Dear colleague,

The dislocation spacing you count in a silicide film at room temperature records the part of the mismatch that the dislocations carried when the array froze. Room-temperature lattice constants, combined with the strain left at growth, therefore give a false spacing.

## Model and conventions

Take a model of CoSi$_2$ on Si(111): a cubic film on a thick, flat, unstrained cubic substrate, with equal in-plane strain in all directions. The film grows at $T_g=$ 900 K and is examined at $T_0=$ 300 K. Its parameters are assumed, so the numerical results belong to the model.

| Assumed parameter | Film | Substrate |
|---|---|---|
| Lattice constant at $T_0$ | 5.365 Å | 5.43 Å |
| Mean linear expansion coefficient from $T_0$ to $T_g$ | 10 ppm/K | 4 ppm/K |

Each unstrained lattice constant follows $a(T)=a(T_0)[1+\alpha(T-T_0)]$. Let $a_\parallel$ be the lattice constant that the strained film shows in the plane. Define

$$f=\frac{a_f-a_s}{a_s},\qquad e=\frac{a_\parallel-a_f}{a_f},\qquad q=\frac{a_\parallel}{a_s}=(1+f)(1+e).$$

Thus $e$ is measured from the relaxed film, and tension is positive. Subscripts $0$ and $g$ on $f$ and $e$ denote the two temperatures. The residual strain at growth is assumed to be $e_g=$ 0.2 %.

## Geometry of the network

The interface holds three equally spaced arrays of straight dislocations. Their Burgers vectors are $\frac{a_s}{6}[11\bar2]$, $\frac{a_s}{6}[1\bar21]$ and $\frac{a_s}{6}[\bar211]$, up to a common sign, and their lines run along $[1\bar10]$, $[10\bar1]$ and $[01\bar1]$. Each Burgers vector lies in the (111) plane and is perpendicular to its line, so it is purely of edge type:

$$b_{\rm edge}=\frac{a_s}{6}\sqrt{1+1+4}=\frac{a_s}{\sqrt6}.$$

Let $\mathbf n_i$ be the unit vectors along the three Burgers vectors. A long interface vector $\mathbf x$ crosses $\mathbf n_i\cdot\mathbf x/p$ lines of array $i$, counted with sign. Expressed in the substrate lattice, the path through the substrate is $\mathbf x$ and the path through the film is $\mathbf x/q$. Their difference is the Burgers content, up to the sign convention of the circuit:

$$\frac{b_{\rm edge}}{p}\sum_{i=1}^{3}\mathbf n_i(\mathbf n_i\cdot\mathbf x)=\frac{|q-1|}{q}\,\mathbf x .$$

The three $\mathbf n_i$ are 120° apart, so the sum equals $\frac32\mathbf x$. Hence

$$p=\frac{3b_{\rm edge}}{2}\,\frac{q}{|q-1|}\simeq\frac{3b_{\rm edge}}{2|f+e|},$$

where the last form is of first order in $f$ and $e$. Two perpendicular edge arrays would give a sum of $\mathbf x$, and the factor $3/2$ would become 1.

Counting atomic rows confirms the factor. The rows of the (111) surface mesh are $\frac{\sqrt3}{2}\frac{a_s}{\sqrt2}=\frac32 b_{\rm edge}$ apart, and one period $p$ holds one row more in one crystal than in the other.

## A wrong attempt: its result is false

1. The spacing is counted at $T_0$, so the lattice constants at $T_0$ are used. They give $f_0=$ −1.20 %.
2. The film left growth with the strain $e_g$, so the ratio of in-plane lattice constants is taken as $q_w=(1+f_0)(1+e_g)$.
3. With $b_{\rm edge}=$ 2.22 Å at $T_0$, the spacing comes out as
$$p_w=\frac{3b_{\rm edge}}{2}\,\frac{q_w}{|q_w-1|},$$
which is 32.9 nm. This is the wrong answer.

## The symptom

Apply the same recipe to a film that is coherent at $T_g$. It has $q=1$, which requires

$$e_g=-\frac{f_g}{1+f_g},$$

or $e_g=-f_g$ to first order. This film contains no misfit dislocations, and if none form during cooling, it contains none at $T_0$. Its spacing is infinite at both temperatures.

The recipe instead combines this growth strain with $f_0$ and predicts a spacing of 92.6 nm. It has created a dislocation network by changing the temperature at which the lattice constants are read.

## The faulty line

Line 2 is at fault. It multiplies a misfit at $T_0$ by a strain factor at $T_g$. The strain $e_g$ refers to the relaxed film at $T_g$, while $f_0$ refers to the relaxed film at $T_0$. These two reference lengths do not cancel, so $q_w$ is not the ratio $a_\parallel/a_s$ at either temperature.

## The mended derivation

Start at growth. The expansion law gives

$$1+f_g=(1+f_0)\,\frac{1+\alpha_f(T_g-T_0)}{1+\alpha_s(T_g-T_0)},$$

so $f_g=$ −0.842 %. The ratio that fixes the array is

$$q=(1+f_g)(1+e_g).$$

Now cool the film under the premise that no dislocation moves, forms or vanishes below $T_g$. The number of film rows facing a given set of substrate rows then stays fixed. Therefore $q$ stays fixed, while $b_{\rm edge}$ and $p$ shrink together with the substrate. At $T_0$,

$$p=\frac{3b_{\rm edge}(T_0)}{2}\,\frac{q}{|q-1|}\simeq\frac{3b_{\rm edge}(T_0)}{2|f_g+e_g|}.$$

The full ratio gives 51.3 nm, and the first-order form gives 51.8 nm.

The same conservation law tells you which strain belongs with room-temperature lattice constants. Setting $(1+f_0)(1+e_0)=q$ gives

$$e_0=\frac{(1+f_g)(1+e_g)}{1+f_0}-1\simeq e_g+(\alpha_f-\alpha_s)(T_g-T_0).$$

In the model, $e_0=$ 0.560 %. The film would contract more than the substrate if it were free, so the clamped film gains tension on cooling. If you measure $e_0$ at $T_0$, you may combine it with $f_0$: to first order $f_0+e_0=f_g+e_g$, and the spacing is the correct one. If you know $e_g$, combine it with $f_g$.

## The size of the error

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Misfit combined with $e_g$ | −1.20 % | −0.842 % |
| Ratio of in-plane lattice constants minus 1 | −0.999 % | −0.644 % |
| Spacing of each array at $T_0$ | 32.9 nm | 51.3 nm |

The wrong spacing is too small by 35.8 %. Its sign follows from the thermal term $m=(\alpha_f-\alpha_s)(T_g-T_0)$. Here $m>0$ and $f_g+e_g<0$, and to first order $f_0=f_g-m$. Thus

$$\frac{p_w}{p}\simeq\frac{|f_g+e_g|}{|f_g+e_g|+m}<1.$$

The slip adds the thermal mismatch to the mismatch carried by the dislocations, although the frozen array leaves that thermal part to elastic strain.

Combining $e_g$ with $f_0$ instead of $f_g$, the slip in line 2, shifts the number of dislocations per length, $1/p$ at $T_0$, which is plotted against $e_g$ for $T_g=$ 900 K, $T_0=$ 300 K and the tabulated film and substrate parameters. The two lines stay almost the same distance apart. At the right-hand end, where the film is all but coherent at growth, the mended line falls to zero, while the wrong one still shows about 10.8 dislocations per µm.

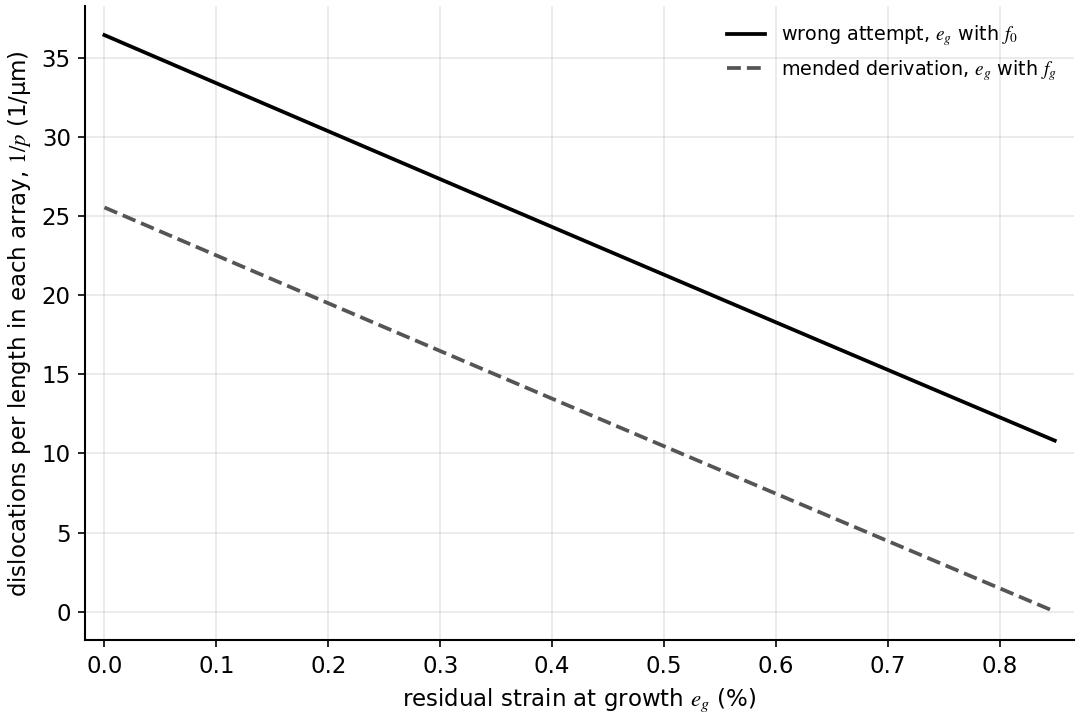

